# Why does the collection probability in a non-uniformly doped emitter obey the dark diffusion equation?

**Question.** I am modelling the photocurrent from the phosphorus-diffused emitter of a silicon solar cell. For uniform doping I know that the probability $f(\mathbf r)$ that a minority carrier generated at $\mathbf r$ reaches the junction has the same shape as the excess density injected in the dark. In my emitter the donor density falls with depth, so there is a built-in field. It pushes holes toward the junction, which should help collection and hinder injection. How can one function describe both? I would like a derivation that includes the boundary conditions, a second one by a different method, and a list of what each assumes.

---

**Answer.** One function describes both once the dark excess density is divided by the *local* equilibrium minority density. The first derivation below applies Green's identity to the transport equation. The second follows a single hole on a random walk.

## Conventions and statement

Let $\Omega$ be the quasi-neutral part of the n-type emitter. Its boundary consists of the edge $J$ of the depletion layer, taken as fixed, and the remaining surface $\Sigma$, which has a recombination velocity $S(\mathbf r)\ge 0$. The unit normal $\mathbf n$ points out of $\Omega$, and $\partial_n=\mathbf n\cdot\nabla$.

The minority carriers are holes, with equilibrium density $p_0(\mathbf r)$, excess density $\delta p$, diffusivity $D(\mathbf r)$ and lifetime $\tau(\mathbf r)$. The functions $p_0$, $D$ and $\tau$ are smooth, positive and finite. For electrons in a p-type region, read $n_0$ for $p_0$. The generation rate per volume is $g(\mathbf r)$, the elementary charge is $q>0$, and the current $I$ counts as positive when holes leave the emitter through $J$.

Both derivations start from these premises:

1. The state is steady, and the holes are non-degenerate.
2. Injection is low: the force on a hole and the coefficients $D$, $\tau$ and $S$ keep their equilibrium values.
3. Net recombination is $\delta p/\tau$ per volume and $S\,\delta p$ per area, and $g$ is prescribed.
4. At a forward bias $V$ and temperature $T$ the junction imposes the Shockley condition $\delta p/p_0=U$ on $J$, where $U=e^{qV/k_BT}-1$. At short circuit it absorbs every excess hole that arrives.

The theorem states that the collection probability obeys

$$\nabla\cdot(p_0D\,\nabla f)=\frac{p_0 f}{\tau}\quad\text{in }\Omega, \tag{1}$$

$$f=1\ \text{ on }J,\qquad D\,\partial_n f=-Sf\ \text{ on }\Sigma. \tag{2}$$

The emitter's contribution to the short-circuit current is

$$I_{\rm sc}=q\int_\Omega f\,g\;d^3r, \tag{3}$$

and the excess density in the dark is

$$\delta p_{\rm dark}(\mathbf r)=U\,p_0(\mathbf r)\,f(\mathbf r). \tag{4}$$

## Derivation 1: Green's identity

**Removing the field.** The hole flux is $\mathbf j=-D\nabla p+\mathbf v\,p$, where $\mathbf v$ is the drift velocity due to the built-in force. In equilibrium $p=p_0$ and the flux vanishes, so

$$\mathbf v=D\,\nabla\ln p_0 .$$

By premise 2 the same $\mathbf v$ acts under illumination. With the normalised excess density $u=\delta p/p_0$, drift and diffusion combine into one term:

$$\mathbf j=-D\nabla\delta p+D\,\delta p\,\nabla\ln p_0=-p_0D\,\nabla u. \tag{5}$$

The continuity equation $\nabla\cdot\mathbf j=g-\delta p/\tau$ becomes

$$\mathcal L u\equiv\nabla\cdot(p_0D\,\nabla u)-\frac{p_0u}{\tau}=-g. \tag{6}$$

On $\Sigma$ the outward flux equals the surface recombination rate, $\mathbf j\cdot\mathbf n=S\,\delta p$. Dividing by $p_0$ and adding premise 4 gives

$$u=U\ \text{ on }J,\qquad D\,\partial_n u=-Su\ \text{ on }\Sigma. \tag{7}$$

The current we want is

$$I=q\int_J\mathbf j\cdot\mathbf n\;dA=-q\int_J p_0D\,\partial_n u\;dA. \tag{8}$$

**An auxiliary function.** Define $f$ as the solution of (1) and (2), so that $\mathcal Lf=0$. It has no probabilistic meaning yet. It is unique: if $\phi$ is the difference of two solutions, then multiplying $\mathcal L\phi=0$ by $\phi$ and integrating by parts gives

$$\int_\Omega p_0\left(D\,|\nabla\phi|^2+\frac{\phi^2}{\tau}\right)d^3r+\int_\Sigma Sp_0\,\phi^2\,dA=0 .$$

No term is negative, so $\phi=0$.

**The identity.** In the combination $f\mathcal Lu-u\mathcal Lf$ the lifetime terms cancel. The cross terms $p_0D\,\nabla f\cdot\nabla u$ produced by the product rule cancel as well, which leaves

$$f\,\mathcal Lu-u\,\mathcal Lf=\nabla\cdot\big[p_0D\,(f\nabla u-u\nabla f)\big]. \tag{9}$$

The left side equals $-fg$. Integrate over $\Omega$ and apply the divergence theorem:

$$-\int_\Omega fg\;d^3r=\int_{J\cup\Sigma}p_0D\,(f\,\partial_nu-u\,\partial_nf)\;dA .$$

On $\Sigma$ both functions obey the same boundary condition, so the integrand is $p_0(-Sfu+Suf)=0$. On $J$ we have $f=1$ and $u=U$, and by (8) the first term integrates to $-I/q$. Therefore

$$I=q\int_\Omega fg\;d^3r-U I_0,\qquad I_0=q\int_J p_0D\,\partial_nf\;dA. \tag{10}$$

At $V=0$ this is (3). For a point source that creates $G$ holes per second at $\mathbf r'$, it gives $I_{\rm sc}=qGf(\mathbf r')$. Thus $f(\mathbf r')$ is the fraction of those holes that is collected, which identifies the auxiliary function as the collection probability.

**The dark profile.** For $g=0$, the function $Uf$ satisfies (6) and (7). By uniqueness $u=Uf$, which is (4). Integrating (1) over $\Omega$ and using (2) also expresses the emitter's saturation current through $f$:

$$I_0=q\int_\Omega\frac{p_0f}{\tau}\;d^3r+q\int_\Sigma Sp_0f\;dA. \tag{11}$$

## Derivation 2: the first step of a random walk

Here $f$ is a probability from the outset, and equations (5) to (11) are not used.

**The walk.** Divide the emitter into cubic cells of side $a$, with its boundaries along the grid planes. A hole in cell $i$ hops to a neighbouring cell $j$ at the rate $w_{ij}$ and recombines at the rate $r_i$. These rates do not depend on its past or on other holes. A hole that enters a junction cell is collected.

In the interior $r_i=1/\tau_i$. A cell with a face on $\Sigma$ contains $\delta p\,a^3$ excess holes and loses $S\,\delta p\,a^2$ of them per second through that face, so there

$$r_i=\frac1{\tau_i}+\frac{S_i}{a}.$$

In thermal equilibrium, detailed balance requires equal traffic in the two directions of each bond:

$$p_{0,i}\,w_{ij}=p_{0,j}\,w_{ji}\equiv\frac{K_{ij}}{a^2}. \tag{12}$$

Take the symmetric quantity $K_{ij}$ to be the value of a smooth function $K(\mathbf r)$ at the midpoint of the bond. To identify $K$, compute the mean square displacement along $x$ per unit time:

$$\sum_jw_{ij}(x_j-x_i)^2=\frac{K(x+a/2)+K(x-a/2)}{p_0(x)}\;\longrightarrow\;\frac{2K}{p_0}\qquad(a\to0).$$

By the definition of the diffusivity this is $2D$, so $K=p_0D$. The mean displacement per unit time is

$$\sum_jw_{ij}(x_j-x_i)=\frac{K(x+a/2)-K(x-a/2)}{a\,p_0(x)}\;\longrightarrow\;\partial_xD+D\,\partial_x\ln p_0 .$$

The last term is the drift in the built-in field. It arises from the unequal rates of forward and backward hops.

**Conditioning on the first event.** Let $f_i$ be the probability that a hole now in cell $i$ is eventually collected, with $f_j=1$ in junction cells. The total rate of events in cell $i$ is $\Gamma_i=r_i+\sum_jw_{ij}$. With probability $r_i/\Gamma_i$ the next event is recombination, and the hole is lost. With probability $w_{ij}/\Gamma_i$ it is a hop to $j$, after which the hole, having no memory, is collected with probability $f_j$. The law of total probability gives

$$\Gamma_if_i=\sum_jw_{ij}\,f_j. \tag{13}$$

This system has a unique solution. The difference of two solutions vanishes in the junction cells. At the cell where its modulus takes the largest value $m$, equation (13) gives $m\le m\,(1-r_i/\Gamma_i)$, and $r_i>0$ forces $m=0$.

Now subtract $f_i\sum_jw_{ij}$ from both sides of (13), multiply by $p_{0,i}$ and use (12):

$$\frac1{a^2}\sum_jK_{ij}\,(f_j-f_i)=p_{0,i}\,r_i\,f_i. \tag{14}$$

**The limit in the interior.** Suppose that the $f_i$ tend to a smooth function as $a\to0$, and their difference quotients to its derivatives. The two neighbours along $x$ contribute

$$\frac{K(x+\tfrac a2)\,[f(x+a)-f(x)]-K(x-\tfrac a2)\,[f(x)-f(x-a)]}{a^2}\;\longrightarrow\;\partial_x(K\,\partial_xf).$$

The three axes together give $\nabla\cdot(K\nabla f)=p_0f/\tau$, which is (1).

**The limit at the surface.** A cell on $\Sigma$ has no outer neighbour. Its inward bond contributes $-K\,\partial_nf/a$ plus terms that stay finite, and its bonds along the surface also give finite terms. Equation (14) reads

$$-\frac Ka\,\partial_nf+O(1)=p_0f\left(\frac1\tau+\frac Sa\right).$$

Multiplying by $a$ and letting $a\to0$ leaves $D\,\partial_nf=-Sf$. Together with $f=1$ in the junction cells, this is (2).

**The current.** Light creates $g_ia^3$ holes per second in cell $i$, and each is collected with probability $f_i$. The mean current is $q\sum_ia^3g_if_i$, which tends to (3).

**The dark profile.** In the dark, the excess holes arriving in a cell balance those that leave it or recombine:

$$\sum_jw_{ji}\,\delta p_j=\Gamma_i\,\delta p_i. \tag{15}$$

This equation contains the incoming rates $w_{ji}$, whereas (13) contains the outgoing rates $w_{ij}$. Put $\delta p_j=p_{0,j}u_j$. Detailed balance turns $w_{ji}p_{0,j}$ into $p_{0,i}w_{ij}$, and after division by $p_{0,i}$ we have $\sum_jw_{ij}u_j=\Gamma_iu_i$. That is (13) again, with the value $U$ in the junction cells. Uniqueness gives $u_i=Uf_i$, which is (4).

## What each route assumes

Both routes use premises 1 to 4. Low injection makes the problem linear, so that $f$ does not depend on $g$. Neither route restricts the shape of the doping profile or requires $D$, $\tau$ or $S$ to be uniform. Neither uses a formula for $p_0$ in terms of the donor density, so a position-dependent band gap is covered through its effect on $p_0$.

| | Green's identity | Random walk |
|---|---|---|
| Starting point | Drift–diffusion equation for the mean density | Independent holes hopping without memory |
| Meaning of $f$ | Current response to a point source | Probability for one hole |
| Equilibrium input | Zero flux at each point | Detailed balance on each bond |
| Geometry | Any bounded region with piecewise smooth boundary | Boundaries along grid planes |
| Mathematical premise | Solutions smooth enough for the divergence theorem | Convergence to a smooth limit as $a\to0$ |

The walk also shows that $0\le f\le1$, and that the discrete forms of (3) and (4) hold at any cell size.

Each route needs a symmetry to reach (4). In the first it is the cancellation of the cross terms in (9). If $D$ is a tensor, they cancel when the equations for $f$ are written with the transpose $D^{\mathsf T}$. The dark profile obeys the equations with $D$ itself, so (4) follows for a symmetric tensor.

In the second route the symmetry is (12). Equation (13) was obtained without it, but the step from (15) to (13) depends on it. For a counterexample, take a ring of three cells, $J\to1\to2\to J$, with the rate $w_+$ in that direction, $w_-$ in the opposite direction, and recombination at the rate $r$ in cells 1 and 2. A uniform $p_0$ is stationary under these hops, but it carries a circulating flux if $w_+\ne w_-$. With $\Gamma=w_++w_-+r$, solving (13) and (15) gives

$$f_1=\frac{w_-\Gamma+w_+^2}{\Gamma^2-w_+w_-},\qquad \frac{u_1}{U}-f_1=\frac{r\,(w_+-w_-)}{\Gamma^2-w_+w_-}.$$

A stationary $p_0$ is therefore not sufficient for (4). On this ring, reciprocity holds when the circulation vanishes and fails otherwise.

## Both routes applied to a model emitter

Put the surface at $x=0$ and the junction edge at $x=W$. Model the phosphorus profile as $N_D\propto e^{-2bx}$, and assume $p_0=n_i^2/N_D$ with a uniform intrinsic density $n_i$ and constant $D$ and $\tau$. Then $p_0\propto e^{2bx}$. The outward normal at the surface points along $-x$, so with $L^2=D\tau$ equations (1) and (2) become

$$f''+2bf'-\frac{f}{L^2}=0,\qquad Df'(0)=Sf(0),\qquad f(W)=1 .$$

Substituting $f=e^{-bx}h$ gives $h''=\kappa^2h$, where $\kappa^2=b^2+1/L^2$, and $h'(0)=(b+S/D)\,h(0)$. Hence

$$f(x)=e^{b(W-x)}\,\frac{\kappa\cosh\kappa x+(b+S/D)\sinh\kappa x}{\kappa\cosh\kappa W+(b+S/D)\sinh\kappa W}. \tag{16}$$

All parameters are assumed, and the results belong to this model. Take $W$ = 400 nm, $D$ = 3 cm²/s, $\tau$ = 2 ns and $S$ = 10⁵ cm/s, and let the donor density fall by a factor of 100 across the emitter. Light with an entering photon flux $\Phi$ generates $g=\alpha\Phi e^{-\alpha x}$, with an assumed absorption length $1/\alpha$ = 100 nm.

**From the theorem.** Inserting (16) into (3) gives the number of holes collected from the emitter per entering photon,

$$\eta=\int_0^W f(x)\,\alpha e^{-\alpha x}\,dx,$$

with the value 0.8483.

**From the illuminated problem.** Written for $\delta p$, equation (6) is $\delta p''-2b\,\delta p'-\delta p/L^2=-g/D$. Its drift term has the opposite sign to the one in the equation for $f$. The solution is

$$\delta p=\frac{\alpha\Phi}{D}\left[C_+e^{(b+\kappa)x}+C_-e^{(b-\kappa)x}-\frac{e^{-\alpha x}}{\alpha^2+2b\alpha-1/L^2}\right],$$

with $C_\pm$ fixed by $\delta p(W)=0$ and $\delta p'(0)=(2b+S/D)\,\delta p(0)$. The flux into the junction gives $\eta=-D\,\delta p'(W)/\Phi$ = 0.8483, the same value.

**From the walk.** Place $M$ cells at $x_i=(i+\tfrac12)a$, with $i=0,\dots,M-1$, and the junction cell at $x_M=W$. By (12) the hop rates toward and away from the junction are $De^{\pm ba}/a^2$. Solving (13) and summing $a f_i\,\alpha e^{-\alpha x_i}$ over the $M$ cells gives 0.8116, 0.8308 and 0.8399 for $M$ = 8, 16 and 32. A parabola in $a$ through these values extrapolates to 0.8485 at $a=0$, within one part in a thousand of the continuum result.

**The effect of the field.** The table compares this emitter with a uniformly doped one ($b=0$) that has the same $W$, $D$, $\tau$ and $S$. For the uniform emitter, (4) makes $f$ equal to the dark profile normalised at the junction.

| $x/W$ | Graded: $f$ | Uniform: $f$ and dark profile | Graded: $\delta p_{\rm dark}(x)/\delta p_{\rm dark}(W)$ |
|---|---|---|---|
| 0 | 0.745 | 0.395 | 0.00745 |
| 1/4 | 0.897 | 0.531 | 0.0284 |
| 1/2 | 0.954 | 0.675 | 0.0954 |
| 3/4 | 0.982 | 0.831 | 0.310 |

At each listed depth the field raises the collection probability and lowers the normalised dark density, as you expected. The two graded columns differ by the factor $p_0(x)/p_0(W)=e^{-2b(W-x)}$, which is the weight in (4).

The collection probability $f$ and the normalised dark density $\delta p_{\rm dark}(x)/\delta p_{\rm dark}(W)$ are plotted against depth for both emitters, with $W$ = 400 nm, $D$ = 3 cm²/s, $\tau$ = 2 ns and $S$ = 10⁵ cm/s. For uniform doping they share one curve, which falls from 1 at the junction to 0.395 at the surface. When the donor density drops by a factor of 100 across the emitter, that curve splits in two: $f$ lies above it and falls only to 0.745, while the dark profile, weighted by $p_0(x)/p_0(W)$, lies below it and falls to 0.00745.

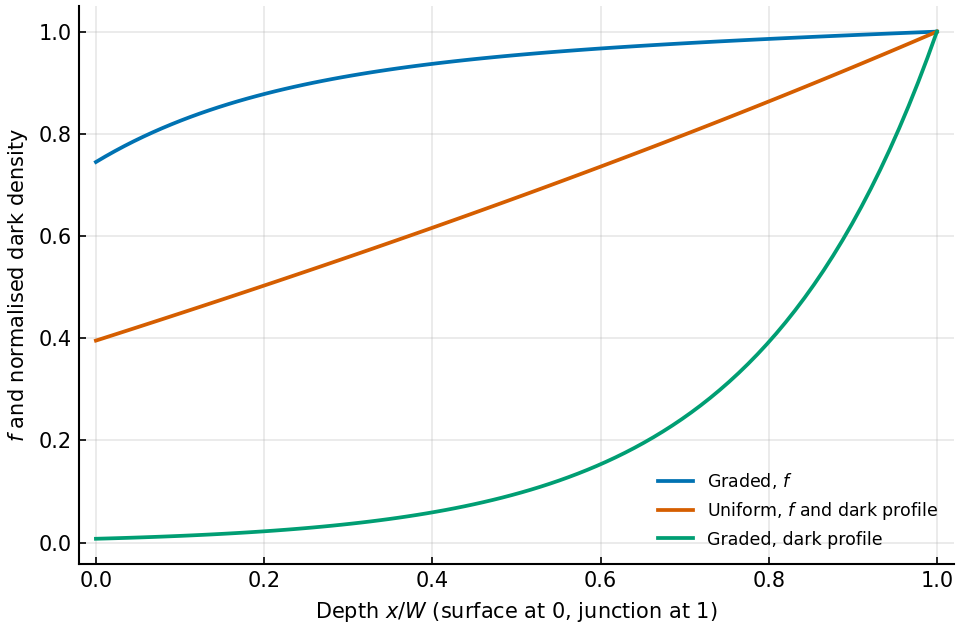

